# Appendix: Mean-field glass transition of the Coulomb glass

**Model and conventions.** Localised sites $i$ in three dimensions hold $n_i=0$ or $1$ electron, without tunnelling between sites and without spin. Two sites at distance $r$ interact through $V(r)=e^2/(\kappa r)$, and a uniform background makes the system neutral. Gaussian units are used; in SI units $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge. The relative permittivity of the host is $\kappa$, Boltzmann's constant is $k$, and energies are counted from the chemical potential.

The mean-field description rests on four premises.

1. The sites lie independently and uniformly in space. Their energies $E_i$ are independent, with a density $g_0$ per energy and volume that is constant over the thermally relevant range.
2. $E_i$ is the cavity energy: the back-action of site $i$ on itself is removed. The mean occupation is $f(E_i)$, with $f(E)=1/(e^{E/kT}+1)$.
3. A small perturbation travels along chains of sites, each of which responds linearly. Chains that return to a site are left out, since the cavity energy excludes back-action, and sums over intermediate sites become integrals over all space.
4. In the average of a squared response, two chains may share sites, which both then visit in the same order.

## Problem 1. Two moments of the local response

A shift $\delta E_i$ changes the mean occupation by $-\chi_i\,\delta E_i$. Find the sums of $\chi_i$ and of $\chi_i^2$ per volume, called $M_1$ and $M_2$.

**Solution.** Differentiating the Fermi function gives

$$\chi_i=-\frac{df}{dE}\bigg|_{E_i}=\frac{f(1-f)}{kT}.$$

The first moment follows from the limits of $f$:

$$M_1=g_0\int_{-\infty}^{\infty}\left(-\frac{df}{dE}\right)dE=g_0 .$$

In the second moment one factor $\chi$ changes the integration variable from $E$ to $f$:

$$M_2=g_0\int_{-\infty}^{\infty}\chi^2\,dE=\frac{g_0}{kT}\int_0^1 f(1-f)\,df=\frac{g_0}{6kT}.$$

Thus $M_1$ does not depend on temperature, while $M_2$ grows as $1/T$ on cooling.

## Problem 2. The screened interaction

Find the average potential energy $V_{\rm scr}(r)$ that an added electron produces at distance $r$.

**Solution.** The potential energy $V_{\rm scr}$ changes the density of electrons by $-M_1V_{\rm scr}$, and this induced density acts through the bare $V$. In Fourier space, for $q\neq0$,

$$V_{\rm scr}(q)=V(q)-V(q)\,M_1\,V_{\rm scr}(q),\qquad V(q)=\frac{4\pi e^2}{\kappa q^2}.$$

Solving for $V_{\rm scr}$ yields

$$V_{\rm scr}(q)=\frac{4\pi e^2}{\kappa\,(q^2+q_s^2)},\qquad q_s^2=\frac{4\pi e^2M_1}{\kappa}.$$

The inverse transform is the Thomas–Fermi form

$$V_{\rm scr}(r)=\frac{e^2}{\kappa r}\,e^{-q_sr}.$$

With $M_1=g_0$ from Problem 1, $q_s=2\pi^{1/2}e\,g_0^{1/2}/\kappa^{1/2}$.

## Problem 3. The replicon instability

Let $G_{ij}$ be the change of the mean occupation of site $i$ per unit shift of the energy of site $j$. Its sign varies from pair to pair, so consider the sum of squares $S_i=\sum_j\overline{G_{ij}^2}$, where the bar averages over all sites except $i$. When does $S_i$ diverge?

**Solution.** The square contains two chains that connect $i$ with $j$. A site visited by one chain alone contributes the average of $\chi$, which turns the bare interaction into $V_{\rm scr}$. A site shared by both chains contributes $\chi^2$. Between consecutive shared sites each chain carries one factor $V_{\rm scr}$, so every additional shared site multiplies the result by

$$L=M_2\int V_{\rm scr}(r)^2\,d^3r .$$

The term $j=i$ without further sites is $\chi_i^2$. Summing over the number $m$ of additional shared sites gives, for $L<1$,

$$S_i=\chi_i^2\sum_{m=0}^{\infty}L^m=\frac{\chi_i^2}{1-L}.$$

The divergence at $L=1$ is the replicon instability. With $M_2$ from Problem 1 the condition reads

$$\frac{g_0}{6kT_c}\int V_{\rm scr}(r)^2\,d^3r=1 .$$

The average screened interaction of Problem 2 stays finite at this point. The transition therefore appears in the squared response and leaves the average response regular.

## Problem 4. The transition temperature

Evaluate the condition of Problem 3.

**Solution.** The factor $r^2$ of the volume element cancels the $1/r^2$ of the squared interaction:

$$\int V_{\rm scr}^2\,d^3r=\frac{4\pi e^4}{\kappa^2}\int_0^\infty e^{-2q_sr}\,dr=\frac{2\pi e^4}{\kappa^2q_s}.$$

Inserting $q_s$ from Problem 2 turns this into $\pi^{1/2}e^3/(\kappa^{3/2}g_0^{1/2})$. Multiplication by $g_0/6$ gives

$$\boxed{\,kT_c=\frac{\pi^{1/2}}{6}\,\frac{e^3g_0^{1/2}}{\kappa^{3/2}}\,}$$

Since $q_s$ does not depend on temperature, $L=T_c/T$. The state with constant $g_0$ is stable against this instability for $T>T_c$ and unstable for $T<T_c$.

## Problem 5. Comparison with the Coulomb-gap energy

Define the gap energy $\Delta$ as follows: sites in an energy window of width $\Delta$ have the typical spacing $r_\Delta=(g_0\Delta)^{-1/3}$, and their interaction $e^2/(\kappa r_\Delta)$ equals $\Delta$. Compare $kT_c$ with $\Delta$. Then count the sites in a window of width $kT_c$ inside a sphere of radius $1/q_s$.

**Solution.** The definition gives $\Delta^3=(e^2/\kappa)^3g_0\Delta$, hence

$$\Delta=\frac{e^3g_0^{1/2}}{\kappa^{3/2}},\qquad \frac{kT_c}{\Delta}=\frac{\pi^{1/2}}{6}.$$

The ratio is 0.295, whatever the values of $g_0$ and $\kappa$. The glass transition and the Coulomb gap thus share one energy scale.

For the count, the results for $kT_c$ and $q_s$ combine to

$$N=\frac{4\pi}{3q_s^3}\,g_0kT_c=\frac1{36},\qquad \frac{e^2q_s}{\kappa}=12\,kT_c .$$

Both values are again independent of $g_0$ and $\kappa$. The screening sphere holds on average far less than one thermally active site, and the bare interaction at its radius exceeds $kT_c$. A large number of active neighbours therefore cannot justify the mean-field premises here. The value of $T_c$ is a consequence of those premises.

## Problem 6. Marginal stability and the shape of the gap

Below $T_c$ the constant density is unstable and must give way to a density $g(E,T)$. Suppose that the glass remains marginally stable, $L=1$, at every low temperature, with $L$ formed as before from the moments of $g(E,T)$. Suppose further that

$$g(E,T)=A\,(kT)^s\,\varphi(E/kT),\qquad \frac{\varphi(x)}{|x|^s}\to1\quad\text{for }|x|\to\infty,$$

with $s>0$ and a positive, continuous $\varphi$. Find $s$.

**Solution.** At fixed $E\neq0$ the limit $T\to0$ gives $g=A|E|^s$, so $s$ is the exponent of the gap. With $f=1/(e^x+1)$, define the pure numbers

$$c_1=\int_{-\infty}^{\infty}\varphi\,f(1-f)\,dx,\qquad c_2=\int_{-\infty}^{\infty}\varphi\,f^2(1-f)^2\,dx .$$

The moments become

$$M_1=A\,c_1(kT)^s,\qquad M_2=A\,c_2(kT)^{s-1}.$$

The integral of Problem 4 holds with $q_s^2=4\pi e^2M_1/\kappa$, so that

$$L=\frac{2\pi e^4}{\kappa^2}\frac{M_2}{q_s}=\frac{\pi^{1/2}e^3}{\kappa^{3/2}}\,\frac{M_2}{M_1^{1/2}}
=\frac{\pi^{1/2}e^3}{\kappa^{3/2}}\,\frac{A^{1/2}c_2}{c_1^{1/2}}\,(kT)^{s/2-1}.$$

Three cases follow.

- For $s<2$, $L$ grows without bound on cooling, and the state becomes unstable.
- For $s>2$, $L$ tends to zero, and the state is stable but not marginal.
- For $s=2$, $L$ does not depend on temperature and can equal one throughout.

Marginal stability thus enforces

$$g(E,0)=A\,|E|^{2},\qquad A=\frac{c_1}{\pi c_2^2}\,\frac{\kappa^3}{e^6}.$$

This is the form $g\propto|E|^{d-1}$ for $d=3$. The exponent is independent of $\varphi$, whereas the prefactor $A$ requires it through $c_1$ and $c_2$. The parabola reaches $g_0$ at the energy

$$\left(\frac{g_0}{A}\right)^{1/2}=\frac{\pi^{1/2}c_2}{c_1^{1/2}}\,\Delta,$$

which again is a pure number times $\Delta$.

## Problem 7. Application to amorphous indium oxide

Treat insulating amorphous indium oxide as the model above, with $g_0=$ 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$. Take assumed permittivities $\kappa=$ 10 and $\kappa=$ 40. Find $T_c$, $\Delta$ and the screening length. Then find how $T_c$ changes if pairs closer than an assumed distance $a=$ 0.3 nm are excluded from the integral of Problem 4, with $V_{\rm scr}$ kept as it is.

**Solution.** For the smaller permittivity, $e^2/\kappa=$ 0.144 eV nm. The gap energy is

$$\Delta=\left(\frac{e^2}{\kappa}\right)^{3/2}g_0^{1/2},$$

which gives 54.6 meV. Multiplication by $\pi^{1/2}/6$ gives $kT_c=$ 16.1 meV, or $T_c=$ 187 K.

Excluding short distances replaces the lower limit of the radial integral by $a$:

$$\int_a^\infty e^{-2q_sr}\,dr=\frac{e^{-2q_sa}}{2q_s},\qquad T_c(a)=T_c\,e^{-2q_sa}.$$

The results for both permittivities are as follows.

| Quantity | $\kappa=$ 10 | $\kappa=$ 40 |
|---|---|---|
| $\Delta$ (meV) | 54.6 | 6.83 |
| $kT_c$ (meV) | 16.1 | 2.02 |
| $T_c$ (K) | 187 | 23.4 |
| $1/q_s$ (nm) | 0.743 | 1.49 |
| $T_c(a)$ (K) | 83.6 | 15.6 |

Because $T_c\propto\kappa^{-3/2}$, the fourfold permittivity lowers $T_c$ by a factor of 8. The exclusion distance lowers it further, and more strongly for the smaller $\kappa$, where the screening length is shorter. The density of states alone therefore does not fix the transition temperature: the permittivity and the shortest pair distance enter as well. The temperatures in the table belong to the model with its assumed $\kappa$ and $a$.

The transition temperature with all pairs included is compared with the one that remains when pairs closer than $a=$ 0.3 nm are excluded, as a function of $\kappa$ at fixed $g_0=$ 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$. On the logarithmic axes $T_c$ follows the straight line of the power law $\kappa^{-3/2}$. The curve for $T_c(a)$ lies below it and approaches it as $\kappa$ grows.

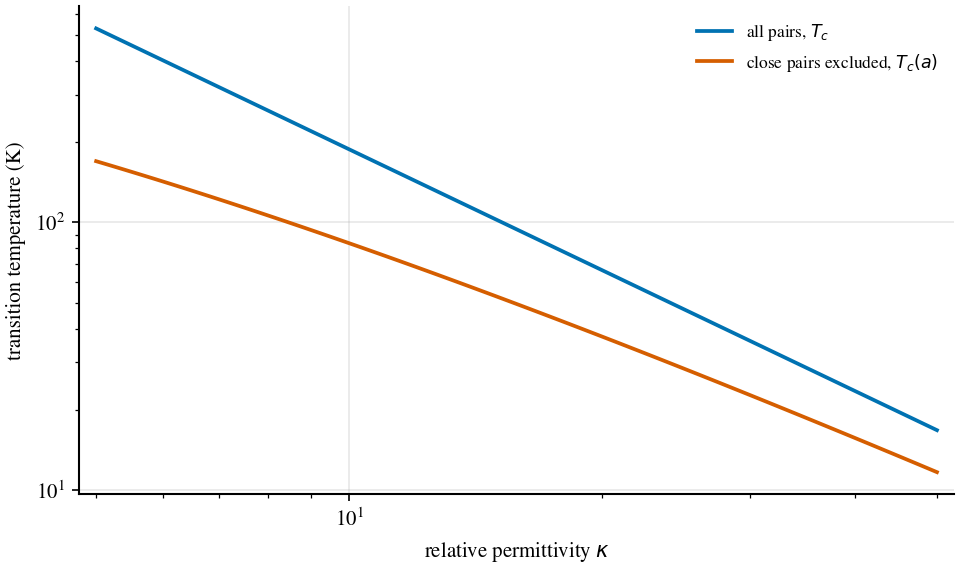

